Cell kinetic energies that do not depend on the choice of cell vectors

1. Conventions and statement

Variable-cell molecular dynamics treats the three cell vectors a, b, c of a periodic crystal as moving coordinates. Write them as the columns of a square matrix h, taken to be invertible and differentiable in time. A dot denotes a time derivative, ᵀ a transpose, Tr a trace and I the unit matrix. The cell volume is V = |det h|. The metric tensor g = hᵀh holds the scalar products of the cell vectors. It is symmetric and positive definite, and det g = V².

Atom i, of mass mᵢ, sits at h sᵢ, where sᵢ is the column of its scaled coordinates. We define the dynamics by the Lagrangian

ℒ = Σᵢ (mᵢ/2) |h ṡᵢ|² + K − U − pV.   (1)

The first term counts the motion of the atoms relative to the cell, p is the external pressure, and U is the potential energy per cell. We take U to depend on the positions of the atoms in the infinite crystal and not on their labels. The cell kinetic energy K gives the cell its inertia and remains to be chosen.

The lattice is the set of points rₙ = h n, where n runs over all columns of three integers. Let T be a constant integer matrix with det T = ±1, called unimodular. Its inverse is its adjugate divided by ±1 and is therefore an integer matrix too. The map n → Tn thus sends the integer columns one-to-one onto themselves, and

h′ = hT,   sᵢ′ = T⁻¹sᵢ   (2)

describes the same lattice and the same atoms with a different basis of cell vectors. We call (2) a modular transformation. One example is the matrix Tₖ with rows (1, k, 0), (0, 1, 0), (0, 0, 1) and integer k. It replaces b by b + ka and keeps a and c.

Under (2) the quantities h ṡᵢ, U and V keep their values. If K keeps its value too, ℒ is the same function of the primed variables as of the unprimed ones. Each solution of the equations of motion is then carried into another solution that describes the same atoms. A K with this property is called modular invariant.

We compare three candidates:

K₀ = (W₀/2) Tr(ḣᵀḣ),   (3)

K₁ = (W/2) V² Tr[(ḣh⁻¹)(ḣh⁻¹)ᵀ],   (4)

K₂ = (W/2) (det g) Tr(g⁻¹ġ g⁻¹ġ).   (5)

K₀ is the Parrinello–Rahman form and K₂ is the metric-tensor form. The positive constant W₀ has the unit kg, and the positive constant W has the unit kg/m⁴.

Isotropic strain means h(t) = λ(t)h₀, with a fixed matrix h₀ of any shape and a positive scale factor λ. We write ε = λ̇/λ for its rate. An Andersen piston is a cell confined to such motion whose kinetic energy is (M/2)V̇², with a constant piston mass M.

The result has three parts:

(i) K₀ is not modular invariant.
(ii) K₁ and K₂ are modular invariant.
(iii) For isotropic strain, K₁ and K₂ are Andersen pistons with M = W/3 and M = 4W/3 respectively.

2. Route A: matrix transformation rules

This route substitutes (2) into each candidate and then splits the cell motion into volume change, shear and rotation.

Step A1. The form K₀.

Since T is constant, ḣ′ = ḣT. A trace is unchanged by a cyclic shift of its factors, so

K₀′ − K₀ = (W₀/2) Tr[ḣ (TTᵀ − I) ḣᵀ].   (6)

Choose an ḣ with a single nonzero row vᵀ. The trace becomes vᵀ(TTᵀ − I)v, and since TTᵀ − I is symmetric, this vanishes for every v if and only if TTᵀ = I. An integer matrix with orthonormal rows has one entry ±1 in each row and each column, so it merely reorders the cell vectors or reverses them. Every other unimodular T, including Tₖ with k ≠ 0, changes K₀ for some cell velocity. This proves (i).

Step A2. The form K₁.

Define L = ḣh⁻¹. A point r = h s with fixed scaled coordinates moves with velocity ṙ = ḣ s = L r, so L is the velocity gradient of the deformation. Under (2),

L′ = (ḣT)(hT)⁻¹ = ḣ T T⁻¹ h⁻¹ = L.   (7)

The volume obeys V′ = |det h| |det T| = V. Since K₁ = (W/2)V² Tr(LLᵀ) is built from V and L, it is invariant.

Step A3. The form K₂.

The metric and its rate transform as g′ = TᵀgT and ġ′ = TᵀġT. Therefore

(g′)⁻¹ġ′ = T⁻¹g⁻¹(Tᵀ)⁻¹ TᵀġT = T⁻¹(g⁻¹ġ)T.   (8)

This is a similarity transformation. The square of g⁻¹ġ transforms in the same way, and a cyclic shift removes T from its trace. Also det g′ = (det T)² det g = det g. Hence K₂ is invariant, which completes (ii).

Step A4. Strain rate and spin.

Write L = D + Ω. The symmetric part D = (L + Lᵀ)/2 is the strain rate, and the antisymmetric part Ω = (L − Lᵀ)/2 is the spin. The trace of a symmetric matrix times an antisymmetric one is zero, so

Tr(LLᵀ) = Tr D² + Tr(ΩΩᵀ).   (9)

To express K₂ in the same variables, insert ḣ = Lh into the derivative of the metric:

ġ = ḣᵀh + hᵀḣ = hᵀ(Lᵀ + L)h = 2hᵀDh.

With g⁻¹ = h⁻¹(hᵀ)⁻¹ this gives g⁻¹ġ = 2h⁻¹Dh, and so

Tr(g⁻¹ġ g⁻¹ġ) = 4 Tr D².   (10)

Step A5. Separating the volume.

Jacobi's formula for the derivative of a determinant gives V̇/V = Tr(h⁻¹ḣ) = Tr L = Tr D. We can therefore write

D = ⅓ (V̇/V) I + S,

where the shear rate S is symmetric and has zero trace. On squaring, the cross term is proportional to Tr S and drops out of the trace. Using Tr I = 3,

Tr D² = V̇²/(3V²) + Tr S².

Substituting this into (9) and (10), and those into (4) and (5), we obtain for any cell motion

K₁ = (W/6) V̇² + (W/2) V² [Tr S² + Tr(ΩΩᵀ)],   (11)

K₂ = (2W/3) V̇² + 2W V² Tr S².   (12)

For isotropic strain L = εI, so S and Ω vanish. What remains is

K₁ = ½ (W/3) V̇²,   K₂ = ½ (4W/3) V̇².   (13)

This proves (iii).

Equations (11) and (12) also relate the two forms away from isotropic strain. At equal W, a motion without spin has K₂ = 4K₁. A rigid rotation has D = 0, so it carries positive kinetic energy in K₁ and none in K₂.

3. Route B: averages over the lattice points

This route starts from quantities that belong to the lattice as a set of points and are invariant by construction. Evaluating them produces the traces in (4) and (5). No result of Section 2 is used.

Step B1. Quantities that need no basis.

Each lattice point has a position rₙ = h n and a velocity ṙₙ = ḣ n. Its squared distance from the origin changes at the rate

qₙ = d|rₙ|²/dt = nᵀġ n.

Pick a length σ. At the instant considered, give each point a Gaussian weight, and define the average of any quantity f by

wₙ = exp[−|rₙ|²/(2σ²)],   Z = Σₙ wₙ,   ⟨f⟩ = (1/Z) Σₙ wₙ fₙ.

Now form three limits, each for σ → ∞:

V* = lim (2πσ²)^(3/2)/Z,   (14)

X₁ = lim ⟨|ṙ|²⟩/σ²,   (15)

X₂ = lim (⟨q²⟩ − ⟨q⟩²)/(2σ⁴).   (16)

X₁ measures the mean square speed of the lattice points, and X₂ measures the variance of q among them.

In the basis hT, the point labelled n is the point that had the label Tn before. It has the same position, velocity, weight and q as that point. Because n → Tn is one-to-one and onto, the change of basis reorders the terms of each sum without adding or removing any. The sums converge absolutely, since each term is a polynomial in n times a decaying Gaussian, so reordering leaves their values unchanged. All three expressions are therefore modular invariant at every σ, and so are their limits.

Step B2. From sums to integrals.

Put u = n/σ. The points u form a cubic grid of spacing 1/σ, and the weight becomes exp(−uᵀg u/2). For a polynomial P, the expression

σ⁻³ Σₙ P(u) exp(−uᵀg u/2)

is a Riemann sum. It converges on any bounded box because the summand is continuous. Since g is positive definite, the Gaussian makes the contribution from outside a large box uniformly small as the grid is refined. The sum thus tends to the integral of P(u) exp(−uᵀg u/2) over all u.

Substitute x = h u, so that uᵀg u = |x|² and d³u = d³x/V. For P = 1 the integral is a product of three one-dimensional Gaussian integrals, each equal to √(2π), and

lim Z/σ³ = (2π)^(3/2)/V.

Comparison with (14) gives V* = V. The volume, and with it det g = V², is thus one of the invariants.

Step B3. Moments.

In the limit, the three components of x = r/σ are independent Gaussian variables with mean 0, second moment 1 and fourth moment 3. With i, j, l, m now labelling components and δ the Kronecker symbol, these facts read

⟨xᵢxⱼ⟩ = δᵢⱼ,

⟨xᵢxⱼxₗxₘ⟩ = δᵢⱼδₗₘ + δᵢₗδⱼₘ + δᵢₘδⱼₗ.

Transforming back with u = h⁻¹x replaces each δ by the matrix G = h⁻¹(h⁻¹)ᵀ = g⁻¹:

⟨uᵢuⱼ⟩ = Gᵢⱼ,   (17)

⟨uᵢuⱼuₗuₘ⟩ = GᵢⱼGₗₘ + GᵢₗGⱼₘ + GᵢₘGⱼₗ.   (18)

Step B4. The two traces.

The scaled squared speed is |ṙ|²/σ² = uᵀḣᵀḣ u. Averaging it with (17) gives

X₁ = Tr(ḣ G ḣᵀ) = Tr[(ḣh⁻¹)(ḣh⁻¹)ᵀ].   (19)

Likewise q/σ² = uᵀġ u, whose limiting average is Tr(Gġ). To average its square, multiply (18) by ġᵢⱼġₗₘ and sum over all four indices. The first term yields [Tr(Gġ)]². Since G and ġ are symmetric, each of the other two yields Tr(Gġ Gġ). Subtracting the squared mean cancels the first term, and the factor 2 in (16) leaves

X₂ = Tr(g⁻¹ġ g⁻¹ġ).   (20)

Equations (4) and (5) can now be written

K₁ = (W/2) V*² X₁,   K₂ = (W/2) V*² X₂.   (21)

Every factor is invariant by Step B1, which proves (ii).

Step B5. Isotropic strain.

Scaling every lattice point by λ has the same effect on Z as replacing σ by σ/λ. By (14) the volume then scales as λ³, so V̇ = 3εV.

Every point moves with ṙ = εr. Hence |ṙ|² = ε²σ²|x|² and q = 2εσ²|x|². The moments of Step B3 give ⟨|x|²⟩ = 3. The squares of the three components are independent, and each has variance 3 − 1 = 2, so the variance of |x|² is 6. Definitions (15) and (16) become

X₁ = 3ε²,   X₂ = (4ε² × 6)/2 = 12ε².

Insert these in (21) and use ε = ⅓ V̇/V:

K₁ = (3W/2) V²ε² = ½ (W/3) V̇²,

K₂ = 6W V²ε² = ½ (4W/3) V̇².

This proves (iii).

Step B6. Why K₀ differs.

Tr(ḣᵀḣ) is the sum of the squared speeds of three lattice points, the tips of a, b and c. A change of basis can select a different set of three points, which is more than a reordering of the sum. For isotropic strain,

K₀ = (W₀/2) ε² (|a|² + |b|² + |c|²) = ½ [W₀ Tr g/(9V²)] V̇².   (22)

For a cubic lattice of edge ℓ, the cube edges give Tr g = 3ℓ². The basis a, b + ka, c of the same lattice gives Tr g = (3 + k²)ℓ². The same motion thus has different values of K₀ in the two bases, which proves (i).

The square bracket in (22) plays the part of a piston mass. During isotropic strain Tr g scales as V^(2/3), so this mass varies as V^(−4/3) even in a fixed basis.

Step B7. A direct summation.

Treat lengths and times as pure numbers. Let h have the rows (1, 1/2, 0), (0, 1, 0), (0, 0, 3/4), and let ḣ have the rows (1, 2, 0), (−1, 1, 0), (0, 0, 0). We evaluate the expressions in (14) to (16) at σ = 1, summing over |n₁| ≤ 11, |n₂| ≤ 6 and |n₃| ≤ 10.

Method | Volume | X₁ | X₂
Sums in the basis h | 0.750 | 6.500 | 13.500
Sums in the basis hT₁ | 0.750 | 6.500 | 13.500
Determinant and traces (19), (20) | 0.750 | 6.500 | 13.500

The three rows agree to the figures shown. The same change of basis takes Tr(ḣᵀḣ) from 7.0 to 11.0.

4. What each route assumes

Both routes assume an invertible, differentiable h in three dimensions, a constant T and a constant W. Both take the Lagrangian (1) as a definition, and neither uses a thermostat, a statistical ensemble or a particular interatomic potential. In part (iii), both impose isotropic strain as a constraint on the motion.

Route A takes the formulas (3) to (5) as given. Its tools are the cyclic property of the trace, the product rule for determinants and Jacobi's formula. Steps A2 and A3 use det T = ±1 but make no use of integer entries, so they prove invariance under every constant real matrix of determinant ±1. The integer condition is what makes h and hT describe the same lattice.

The constancy of T enters Route A through ḣ′ = ḣT. For a time-dependent T, equation (7) would become L′ = L + hṪT⁻¹h⁻¹. A switch of basis at one instant of a run is covered by the proof, provided the velocities are switched with the coordinates: ḣ to ḣT and ṡᵢ to T⁻¹ṡᵢ.

Route B assumes an infinite lattice, and it needs both T and T⁻¹ to be integer matrices, because its invariance argument is a relabelling of lattice points. These points are the translations of the cell, so no premise about the motion of atoms within the cell is involved. The route also chooses a Gaussian weight that depends on distance alone. Invariance holds at every σ, while the identification with the traces uses the limit σ → ∞. The choice of which averages to form, and the prefactor (W/2)V*² in (21), are premises of the construction.

Neither route makes K₁ or K₂ unique. Replacing the prefactor V² by any positive function f(V) preserves invariance and turns the piston masses into Wf(V)/(3V²) and 4Wf(V)/(3V²). It is the demand for a constant piston mass that forces f to be proportional to V². Adding a term (C/2)V̇² with a positive constant C also preserves invariance, and it raises M by C.

5. Consequence for a model semiconductor crystal

Take a model cubic semiconductor with three assumed parameters. Its simulation cell is a cube of edge ℓ = 2 nm, its bulk modulus is B = 100 GPa, and its stiffness for a stretch along one cube axis, with the other two held fixed, is C₁₁ = 160 GPa. Set p = 0 and hold the scaled coordinates fixed, so that the first term of (1) vanishes. Let U be the harmonic elastic energy.

Describe the crystal in the basis ℓTₖ and constrain it to one strain pattern E at a time:

h = (I + eE) ℓTₖ.

Here e is a small amplitude. The pattern is E = I for a dilation, diag(1, 0, 0) for a stretch along x, and diag(0, 1, 0) for a stretch along y. With V₀ = ℓ³, the elastic energy is U = κe²/2, where κ = 9BV₀ for the dilation and κ = C₁₁V₀ for either stretch.

To lowest order in e we have L = ėE, and each candidate takes the form K = μė²/2. Equations (3), (4) and (10) give

μ₀ = W₀ℓ² Tr(E Tₖ Tₖᵀ E),   μ₁ = WV₀² Tr E²,   μ₂ = 4WV₀² Tr E².

The trace in μ₀ is 3 + k² for the dilation, 1 + k² for the x stretch and 1 for the y stretch. Each pattern is a harmonic oscillator of period 2π√(μ/κ).

For a piston the dilation has μ = 9MV₀², so its period is τ = 2π√(MV₀/B). Choosing τ = 1 ps fixes

M = Bτ²/(4π²V₀) = 3.17 × 10¹¹ kg/m⁴.

By (13), this requires W = 9.50 × 10¹¹ kg/m⁴ in K₁, or W = 2.37 × 10¹¹ kg/m⁴ in K₂. By (22), K₀ gives the same dilation period in the basis k = 0 when W₀ = 3ℓ⁴M = 1.52 × 10⁻²³ kg. With these constants held fixed, the model has the following periods in ps.

Cell kinetic energy | Dilation | x stretch | y stretch
K₀, k = 0 | 1 | 1.37 | 1.37
K₀, k = 1 | 1.15 | 1.94 | 1.37
K₀, k = 2 | 1.53 | 3.06 | 1.37
K₁, any k | 1 | 1.37 | 1.37
K₂, any k | 1 | 1.37 | 1.37

The x and y stretches are equivalent by the cubic symmetry of the model, yet K₀ gives them periods in the ratio √(1 + k²), set by the choice of cell vectors. K₁ and K₂ give them equal periods in every basis. Since μ₂ = 4μ₁ at equal W, carrying a value of W unchanged from K₁ to K₂ doubles each of these periods, and dividing it by 4 preserves them.

How far can the choice of cell vectors shift the periods of one and the same crystal? The plot shows them against k, with W₀ and the two values of W fixed as above to give a dilation period of 1 ps at k = 0; only integer k describe the same lattice, and the curves join those values. With K₀ the period of the x stretch grows as √(1 + k²) and that of the dilation as √(1 + k²/3), while K₁ and K₂ keep 1.37 ps for either stretch and 1 ps for the dilation in every basis.

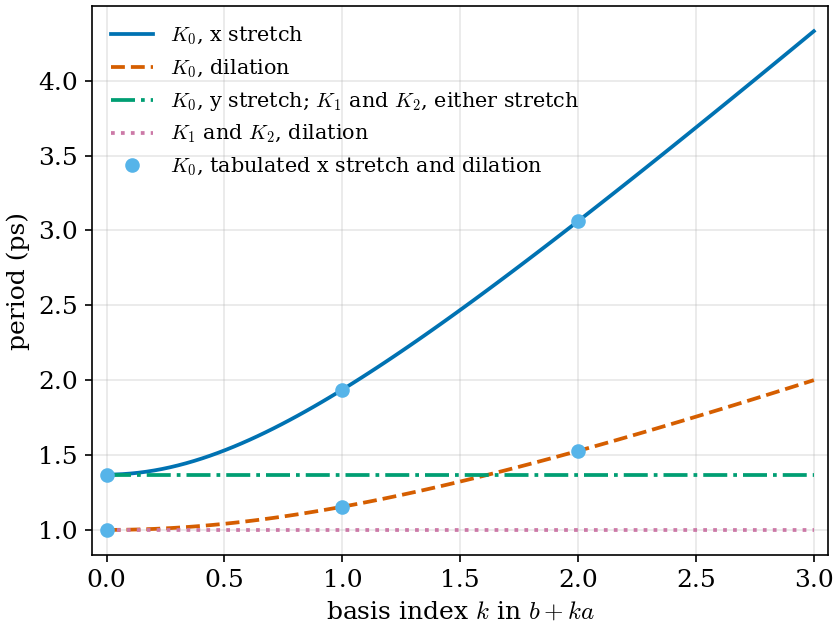

